# Debye temperature and Grüneisen parameter of compressed stishovite from Eulerian finite strain

The thermal equation of state used here contains two volume functions for the lattice vibrations: a characteristic temperature $\theta(V)$ and the Grüneisen parameter $\gamma(V)$. They are not independent, because $\gamma$ is a logarithmic derivative of $\theta$. This tutorial expands $\theta^2$ in the Eulerian strain, derives $\gamma$ from it, and fixes both coefficients by values at the reference volume. The result then gives the thermal pressure of a model crystal of stishovite's kind, with composition SiO₂.

## 1. Premises and conventions

**Volume and strain.** The crystal is under hydrostatic pressure, and its volume $V$ fixes its structure. The reference volume is $V_0$. The Eulerian strain is counted positive on compression:

$$
f=\frac12\left[\left(\frac{V_0}{V}\right)^{2/3}-1\right].
$$

**Vibrations.** The crystal is quasi-harmonic: at each volume it is a set of independent harmonic oscillators whose frequencies $\omega_j$ depend on $V$ but not on temperature $T$. All frequencies change by one common factor,

$$
\omega_j(V)=\frac{\theta(V)}{\theta_0}\,\omega_j(V_0),\qquad \theta_0=\theta(V_0).
$$

**Free energy.** The Helmholtz free energy is the sum of a static part $F_{\rm st}(V)$ and the vibrational part.

**Derivatives.** The two volume exponents are

$$
\gamma=-\frac{d\ln\theta}{d\ln V},\qquad q=\frac{d\ln\gamma}{d\ln V}.
$$

Their values at $V_0$ are $\gamma_0$ and $q_0$, with $\gamma_0>0$. A positive $\gamma$ means that the frequencies rise on compression. A positive $q$ means that $\gamma$ falls on compression.

**Truncation.** The entries of the dynamical matrix, which are force constants divided by masses, are kept to second order in $f$ at fixed reduced wavevector.

## 2. Why the expansion is written for the square of theta

The eigenvalues of the dynamical matrix are the squared frequencies. Its trace is therefore the sum of $\omega_j^2$ at the chosen wavevector. Under the common scaling, this sum at strain $f$ equals $\theta^2/\theta_0^2$ times its value at $f=0$.

Choose a wavevector at which the reference crystal has positive squared frequencies, so that the trace at $f=0$ is positive and can be divided out. The trace is linear in the matrix entries, and the entries are quadratic polynomials in $f$. The ratio is then a quadratic polynomial too, and it equals 1 at $f=0$:

$$
\frac{\theta^2}{\theta_0^2}=s(f),\qquad s(f)=1+a_1f+\frac12a_2f^2 .
$$

The coefficients $a_1$ and $a_2$ are pure numbers. A real, positive $\theta$ requires $s(f)>0$.

## 3. From theta to gamma

First find how the strain responds to volume. The definition of $f$ gives

$$
1+2f=\left(\frac{V_0}{V}\right)^{2/3}.
$$

Take the logarithm and differentiate with respect to $\ln V$:

$$
\frac{2}{1+2f}\,\frac{df}{d\ln V}=-\frac23
\quad\Longrightarrow\quad
\frac{df}{d\ln V}=-\frac{1+2f}{3}.
$$

Next, $\ln\theta=\ln\theta_0+\frac12\ln s$. The chain rule gives

$$
\gamma=-\frac12\,\frac{s'(f)}{s(f)}\,\frac{df}{d\ln V}
=\frac{1+2f}{6}\,\frac{s'(f)}{s(f)} .
$$

Since $s'(f)=a_1+a_2f$ and $1/s=\theta_0^2/\theta^2$,

$$
\boxed{\;\gamma=\frac{\theta_0^2}{6\,\theta^2}\,(1+2f)(a_1+a_2f)\;}
$$

The factor 6 collects the 2 from the square root and the 3 from the strain derivative.

## 4. Fixing the coefficients

**First coefficient.** At $f=0$ we have $\theta=\theta_0$, so the boxed formula reduces to $\gamma_0=a_1/6$. Hence

$$
a_1=6\gamma_0 .
$$

**Second coefficient.** Where $\gamma>0$, its logarithm is

$$
\ln\gamma=\ln(1+2f)+\ln(a_1+a_2f)-\ln s-\ln 6 .
$$

Differentiate with respect to $f$ and multiply by $df/d\ln V$:

$$
q=-\frac{1+2f}{3}\left[\frac{2}{1+2f}+\frac{a_2}{a_1+a_2f}-\frac{a_1+a_2f}{s}\right].
$$

At $f=0$ this becomes

$$
q_0=-\frac13\left(2+\frac{a_2}{a_1}-a_1\right).
$$

Solving for $a_2$,

$$
a_2=a_1(a_1-2-3q_0).
$$

Inserting $a_1=6\gamma_0$ gives

$$
\boxed{\;a_2=-12\gamma_0+36\gamma_0^2-18q_0\gamma_0\;}
$$

The two reference values $\gamma_0$ and $q_0$ thus determine both coefficients, and $\theta_0$ sets the temperature scale.

## 5. How q changes on compression

The last term in the expression for $q$ can be rewritten with the formula for $\gamma$:

$$
\frac{1+2f}{3}\,\frac{a_1+a_2f}{s}=2\gamma .
$$

The first term is $-2/3$. Therefore

$$
q=2\gamma-\frac23-\frac{(1+2f)\,a_2}{3(a_1+a_2f)} .
$$

So $q_0$ is the value of $q$ at the reference volume, and the formula supplies $q$ at other volumes. If instead $q$ were held at $q_0$, integration of its definition would give the power law

$$
\gamma_{\rm pow}=\gamma_0\left(\frac{V}{V_0}\right)^{q_0}.
$$

The two forms agree at $V_0$ in the value of $\gamma$ and in its first volume derivative.

The sign of $a_2$ decides whether $\gamma$ stays positive at all compressive strains. Factoring gives

$$
a_2=18\gamma_0\left(2\gamma_0-\frac23-q_0\right).
$$

There are two cases for $f\ge0$:

- **If $q_0\le 2\gamma_0-2/3$,** then $a_2\ge0$. Both $s$ and $a_1+a_2f$ are positive, so $\theta$ is real and $\gamma$ is positive.
- **If $q_0>2\gamma_0-2/3$,** then $a_2<0$, and $\gamma$ vanishes at $f=-a_1/a_2$. At that strain $s=1-a_1^2/(2a_2)$, which is greater than 1. The expression for $q$ applies at smaller compressive strains, where $\gamma>0$.

For $a_2>0$, the leading powers of $f$ give the mathematical limit

$$
\gamma\to\frac{2f\,a_2f}{6\,(a_2f^2/2)}=\frac23
\qquad(f\to\infty),
$$

and the formula for $q$ then tends to zero. This limit describes the truncated polynomial.

## 6. From gamma to thermal pressure

An oscillator of frequency $\omega_j$ contributes the free energy

$$
F_j=k_BT\ln\left[2\sinh\frac{\hbar\omega_j}{2k_BT}\right].
$$

Its mean energy, zero-point energy included, is

$$
u_j=\frac{\hbar\omega_j}{2}\coth\frac{\hbar\omega_j}{2k_BT}.
$$

Differentiating $F_j$ with respect to frequency gives $\partial F_j/\partial\omega_j=u_j/\omega_j$. The common scaling gives $d\omega_j/dV=-\gamma\omega_j/V$. The vibrational pressure is therefore

$$
P_{\rm vib}=-\sum_j\frac{\partial F_j}{\partial\omega_j}\frac{d\omega_j}{dV}
=\frac{\gamma}{V}\sum_ju_j .
$$

Now compare two temperatures $T_1$ and $T_2$ at the same volume. The static pressure $-dF_{\rm st}/dV$ cancels, and so does the zero-point energy. What remains is

$$
\Delta P=P(V,T_2)-P(V,T_1)=\frac{\gamma(V)}{V}\,\bigl[U(\theta,T_2)-U(\theta,T_1)\bigr],
$$

where $U$ is the vibrational energy without its zero-point part.

To evaluate $U$, adopt the Debye spectrum for $N$ atoms. Its mode density is $9N\omega^2/\omega_D^3$ up to the cutoff $\omega_D=k_B\theta/\hbar$, and it integrates to $3N$ modes. Each mode has thermal energy $\hbar\omega/(e^{\hbar\omega/k_BT}-1)$. With $x=\hbar\omega/(k_BT)$,

$$
U(\theta,T)=9Nk_BT\left(\frac{T}{\theta}\right)^3
\int_0^{\theta/T}\frac{x^3}{e^x-1}\,dx .
$$

When $\theta$ changes, the cutoff and every frequency scale together, as the premises require.

## 7. Numerical illustration: a model stishovite crystal

Take a model SiO₂ crystal of stishovite's kind. Its assumed parameters are $\theta_0=$ 1100 K, $\gamma_0=$ 1.4, $q_0=$ 2, and a reference volume $V_0=$ 23 Å³ per formula unit. Each formula unit has $N=3$ atoms. The task is to find the pressure difference between 300 K and 1000 K at $V/V_0=$ 0.9.

**Strain and coefficients.** The strain is $f=$ 0.0364. The coefficients are $a_1=$ 8.40 and $a_2=$ 3.36. Since $a_2$ is positive, the first case of Section 5 applies.

**Volume functions.** The polynomial is $s=$ 1.31, and $\theta=\theta_0\sqrt{s}$. The boxed formula for $\gamma$ and the expression for $q$ give the remaining entries:

| Quantity | At $V_0$ | At the compressed volume |
|---|---:|---:|
| $\theta$ (K) | 1100 | 1260 |
| $\gamma$ | 1.4 | 1.17 |
| $q$ | 2 | 1.52 |

Compression raises $\theta$ and lowers both $\gamma$ and $q$. The power law with constant $q_0$ would give $\gamma_{\rm pow}=$ 1.13, which is below the finite-strain value.

The plot below shows both forms of $\gamma$ against $V/V_0$, with $\gamma_0=$ 1.4 and $q_0=$ 2 held fixed. The curves meet at $V_0$ with the same slope and separate on compression, where the power law falls increasingly below the finite-strain result.

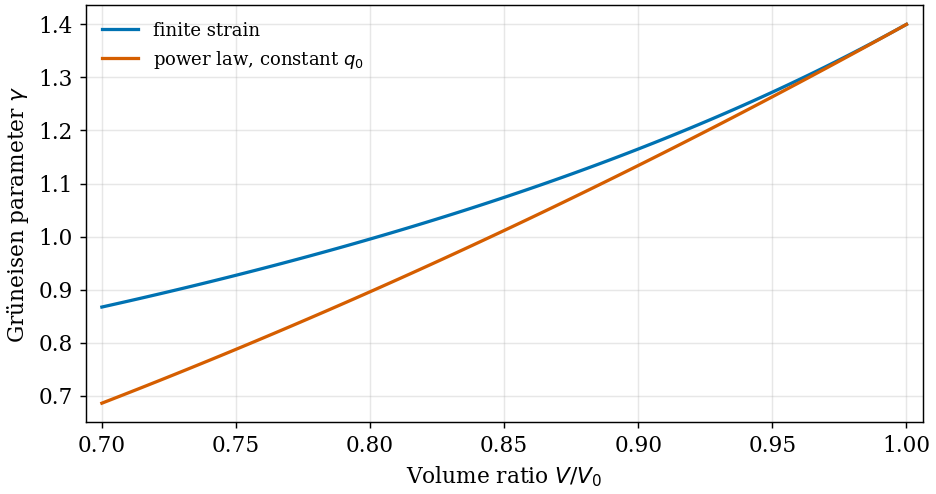

**Thermal pressure.** At the compressed volume, heating from 300 K to 1000 K adds a vibrational energy of 431 meV per formula unit. Multiplying by $\gamma/V$ gives

$\Delta P=$ **3.89 GPa**.

The same calculation at $V_0$, with $\theta_0$ and $\gamma_0$, gives 4.42 GPa. To reduce a pressure on the model's 1000 K isotherm to its 300 K isotherm, subtract $\Delta P$ at the same volume. Using the reference-volume value at the compressed volume would subtract 0.529 GPa too much.